**Oxygen on a comb: subdiffusion along twin walls**

**1. Premises and conventions**

A model perovskite oxide film contains parallel planar twin walls. A labelled oxygen atom moves fast along a wall and can also step sideways into the adjoining domains, where its motion parallel to the wall is neglected. Each wall is then the backbone of a comb, and the domain material on its two sides forms the teeth.

Let x run along the wall and y normal to it, with the wall at y = 0. The third coordinate is integrated out. P(x,y,t) is the probability density of one atom in the xy plane, and it obeys

∂P/∂t = Dx δ(y) ∂²P/∂x² + Dy ∂²P/∂y².   (1)

The premises are:

- The atom starts on the wall: P(x,y,0) = δ(x) δ(y).
- There is no drift, no trapping and no interaction between labelled atoms.
- P and its x-derivatives vanish fast enough as |x| → ∞ for the integrations by parts below.
- The teeth are either infinite or end at y = ±L with zero flux, ∂P/∂y = 0.

Zero flux at ±L also describes a periodic array of walls with spacing b, where L = b/2. Add the densities of all cells after shifting each cell onto −L < y < L. The sum is periodic in y with period b and even in y, so its slope vanishes at the midplanes y = ±L. The shift leaves x unchanged, so the distribution of x is retained.

Dy is an ordinary diffusivity (length²/time). Since δ(y) has the unit 1/length, Dx has the unit length³/time. For a wall of width w with diffusivity Dw along x,

Dx = w Dw.   (2)

Section 6 derives this replacement and bounds its error.

**2. The mean square displacement in infinite teeth**

Integrate (1) over x. The term with ∂²P/∂x² gives zero, so the y-marginal Q(y,t) = ∫ P dx satisfies

∂Q/∂t = Dy ∂²Q/∂y²,  Q(y,0) = δ(y).

The sideways motion is thus ordinary diffusion, unaffected by Dx. In infinite teeth its density at the wall is

Q(0,t) = 1/√(4π Dy t).   (3)

Now multiply (1) by x² and integrate over x and y. The y-term vanishes because no flux leaves the ends of the teeth. Two integrations by parts turn x² ∂²P/∂x² into 2P, and therefore

d⟨x²⟩/dt = 2Dx Q(0,t).   (4)

The spreading rate is proportional to the density at the wall. Insert (3) and integrate from ⟨x²⟩ = 0 at t = 0:

⟨x²⟩ = ∫₀ᵗ Dx/√(π Dy t′) dt′ = 2Dx √(t/(π Dy)).   (5)

The mean square displacement grows as t^(1/2) instead of t. This is subdiffusion, caused by the falling probability of finding the atom on the wall.

**3. The equation for the distribution along x**

The distribution along x is the marginal over the whole tooth,

p(x,t) = ∫ P(x,y,t) dy,

which counts atoms on the wall and in the domains and has unit integral over x. It differs from the wall density g(x,t) = P(x,0,t), whose integral over x is the decaying Q(0,t).

Define the Laplace transform f̂(s) = ∫₀^∞ e^(−st) f(t) dt with s > 0, and set κ = √(s/Dy). Away from y = 0 the initial density is zero, so (1) becomes

∂²P̂/∂y² = κ² P̂.

For teeth of length L, the solution that equals ĝ at y = 0 and has zero slope at ±L is

P̂(x,y,s) = ĝ(x,s) cosh[κ(L − |y|)]/cosh(κL).   (6)

Its integral over y is

p̂ = (2/κ) tanh(κL) ĝ.   (7)

Next integrate the transformed equation (1) over all y, including the wall. The end fluxes vanish, and what remains is

s p̂ − δ(x) = Dx ∂²ĝ/∂x².

Eliminate ĝ with (7):

s p̂ − δ(x) = D(s) ∂²p̂/∂x²,  D(s) = (Dx κ/2) coth(κL).   (8)

Let L → ∞ at fixed s. Then coth(κL) → 1 and

D(s) = K s^(1/2),  K = Dx/(2√Dy).

Divide (8) by s^(1/2):

s^(1/2) p̂ − s^(−1/2) δ(x) = K ∂²p̂/∂x².   (9)

The left side is the transform of a Caputo derivative of order 1/2, defined by

D_t^(1/2) p = (1/√π) ∫₀ᵗ (t − t′)^(−1/2) ∂p/∂t′ dt′.

To see this, note that the definition is a convolution. The transform of t^(−1/2)/√π is s^(−1/2), and that of ∂p/∂t is s p̂ − δ(x). Their product is the left side of (9). In infinite teeth the x-marginal therefore obeys the fractional diffusion equation

D_t^(1/2) p = K ∂²p/∂x²,  K = Dx/(2√Dy).   (10)

The second moment confirms the coefficient. Multiply (9) by x² and integrate, using ∫ p̂ dx = 1/s. The transform of ⟨x²⟩ is Dx/(√Dy s^(3/2)), which belongs to Dx t^(1/2)/(√Dy Γ(3/2)). With Γ(3/2) = √π/2 this is (5).

**4. The profile in infinite teeth**

The solution of (9) that decays on both sides is

p̂(x,s) = ½ (λ/s) e^(−λ|x|),  λ² = s^(1/2)/K = 2√(Dy s)/Dx.   (11)

The prefactor follows from the jump of slope at x = 0: for p̂ = A e^(−λ|x|) it requires 2KλA = s^(−1/2).

In the time domain the profile is a mixture of Gaussians,

p(x,t) = ∫₀^∞ f(ℓ,t) exp[−x²/(4Dx ℓ)]/√(4π Dx ℓ) dℓ,
f(ℓ,t) = 2√(Dy/(π t)) exp(−Dy ℓ²/t).   (12)

Here ℓ acts as a clock for the x-motion and has the unit time/length. To prove (12), take the Laplace transform of f:

f̂(ℓ,s) = 2√(Dy/s) e^(−σℓ),  σ = 2√(Dy s).

The remaining integral over ℓ is the Laplace transform of a Gaussian with σ as its variable, equal to e^(−|x|√(σ/Dx))/(2√(Dx σ)). Since σ/Dx = λ², the product is (11).

The fourth moment of a Gaussian with variance 2Dx ℓ is 12Dx² ℓ², and f gives ⟨ℓ²⟩ = t/(2Dy). Hence

⟨x⁴⟩ = 6Dx² t/Dy,  ⟨x⁴⟩/⟨x²⟩² = 3π/2.

For a Gaussian the ratio is 3. In infinite teeth the comb profile is therefore not Gaussian at any time t > 0.

**5. Finite teeth: return to ordinary diffusion**

For reflecting ends, expand Q in the cosines that have zero slope at ±L. At the wall this gives

Q(0,t) = (1/b) [1 + 2 Σ exp(−n²π² Dy t/L²)],  n = 1, 2, 3, …   (13)

Insert (13) into (4) and integrate term by term. With Σ 1/n² = π²/6,

⟨x²⟩ = (Dx/L) [t + L²/(3Dy) − (2L²/(π² Dy)) Σ exp(−n²π² Dy t/L²)/n²].   (14)

When t ≫ L²/Dy the exponentials die out and the slope becomes constant. Writing the slope as 2D_eff gives

D_eff = Dx/b.   (15)

The whole distribution follows suit. As s → 0, κ coth(κL) → 1/L, so D(s) in (8) tends to D_eff. Equation (8) then becomes the transform of the ordinary diffusion equation, and on the scale |x| ~ √(D_eff t) the profile tends to a Gaussian.

With (2), D_eff = Dw w/b. This is the wall diffusivity times the fraction of the material that belongs to the wall.

The crossover time follows from equating the short-time law (5) with the leading long-time law Dx t/L:

2Dx √(t/(π Dy)) = Dx t/L  ⇒  t_c = 4L²/(π Dy).   (16)

It is of order L²/Dy, the time for sideways diffusion to reach the midplane, and does not depend on Dx.

**6. Two error bounds**

*Finite wall width.* Let the diffusivity along x be Dw for |y| < w/2 and zero outside, with Dy the same everywhere. The argument that led to (4) now gives a rate 2Dw times the probability of |y| < w/2. In infinite teeth,

d⟨x²⟩/dt = 2Dw erf(z),  z = w/(4√(Dy t)).

For small z, erf(z) → 2z/√π, and the rate becomes w Dw/√(π Dy t). This is the rate in (5) with Dx = w Dw, which proves (2) for times t ≫ w²/Dy.

Since erf(z) ≤ 2z/√π, the delta function overestimates ⟨x²⟩. Changing the integration variable from t to z, the excess accumulated over all times is

(Dw w²/(4Dy)) ∫₀^∞ (2z/√π − erf z)/z³ dz = Dx w/(4Dy).

The integral equals 1, as two integrations by parts show. Relative to (5), the excess at time t is therefore below

(√π/8) w/√(Dy t).   (17)

*Motion along x inside the domains.* Suppose the domains are isotropic, and add Dy ∂²P/∂x² to (1) everywhere. The equation for Q is unchanged, and (4) gains the term 2Dy. By (13), Q(0,t) ≥ 1/b, so the ratio of the added rate to the wall rate satisfies

Dy/(Dx Q(0,t)) ≤ b Dy/Dx.   (18)

The same bound holds for the ratio of the two contributions to ⟨x²⟩, because it holds for their rates at every moment.

**7. Numerical illustration: a twinned perovskite oxide film**

Take a model film held at constant temperature, with these assumed parameters:

- wall width w = 1 nm
- diffusivity along the wall Dw = 10⁻⁹ cm²/s
- diffusivity in the domains Dy = 10⁻¹⁴ cm²/s
- half the wall spacing L = 50 nm

The results belong to this model, not to a particular compound. From (2), (15) and (16):

- Dx = 1.00 × 10⁻¹⁶ cm³/s
- D_eff = 1.00 × 10⁻¹¹ cm²/s
- t_c = 3180 s

*Short anneal, t = 100 s.* This lies before the crossover. Equation (5) gives a root-mean-square displacement along the wall of √⟨x²⟩ = 1.06 μm. The finite-tooth formula (14) divided by (5) gives 1.000, so the midplanes do not affect the result at this precision. By (17), the finite wall width lowers ⟨x²⟩ by less than 2.2 percent.

*Long anneal, t = 10⁵ s.* This lies after the crossover. Equation (14) gives √⟨x²⟩ = 14.2 μm, and the ordinary law 2D_eff t gives 14.1 μm.

*At t_c itself*, (14) exceeds the common value of the two limiting laws by a factor of 1.26. The crossover is a smooth bend, not a corner.

Equating the short-time law (5) with the long-time law Dx t/L, the step that gives t_c in (16), appears in the figure as the crossing of two straight lines on logarithmic axes. They are plotted with the full result (14) against time, for fixed Dx = 1.00 × 10⁻¹⁶ cm³/s, Dy = 10⁻¹⁴ cm²/s and L = 50 nm. The full curve follows (5) at early times, passes above the crossing and then approaches the linear law.

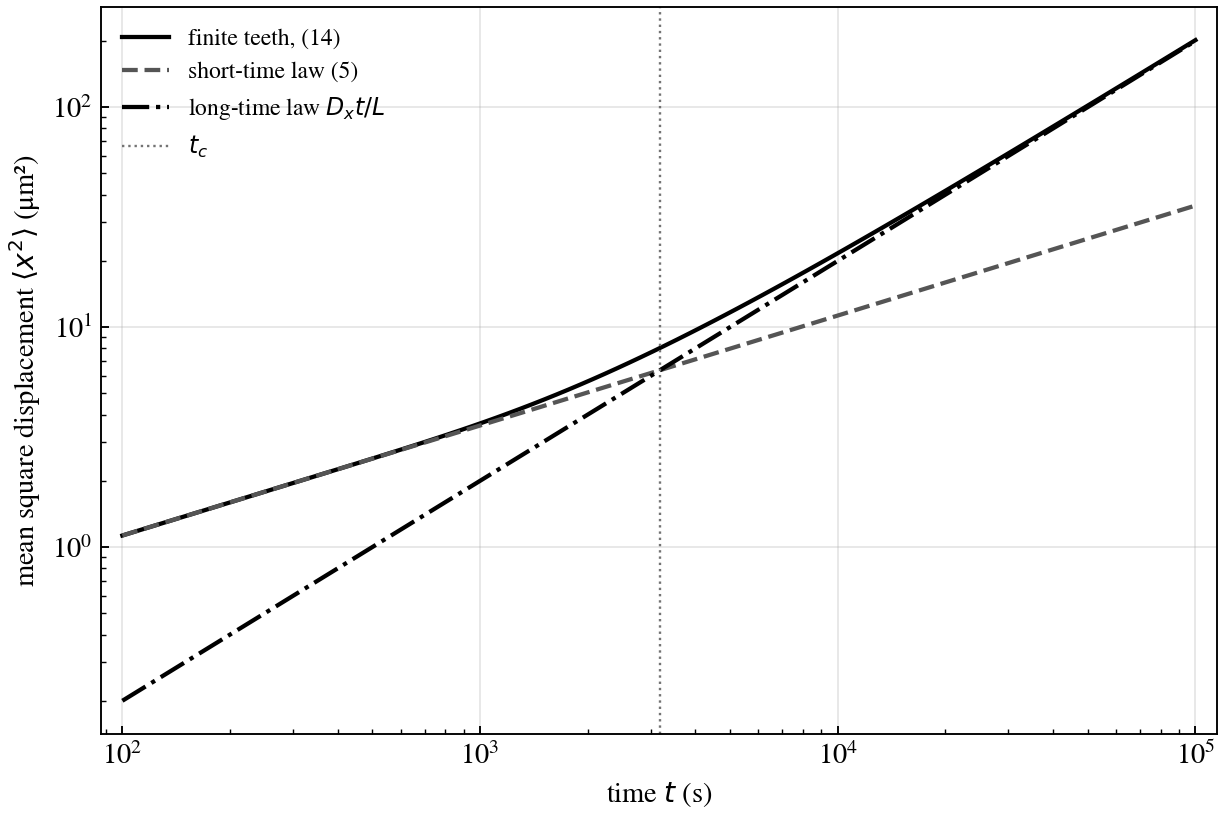

If the domains are isotropic, (18) limits their added contribution to 0.10 percent of the wall contribution at all times.

The consequence for data analysis is direct. Reading the short anneal as ordinary diffusion gives an apparent diffusivity ½⟨x²⟩/t = 5.64 × 10⁻¹¹ cm²/s, which is 5.64 times D_eff. Extrapolating it linearly to the long anneal would overestimate ⟨x²⟩ by a factor of 5.60.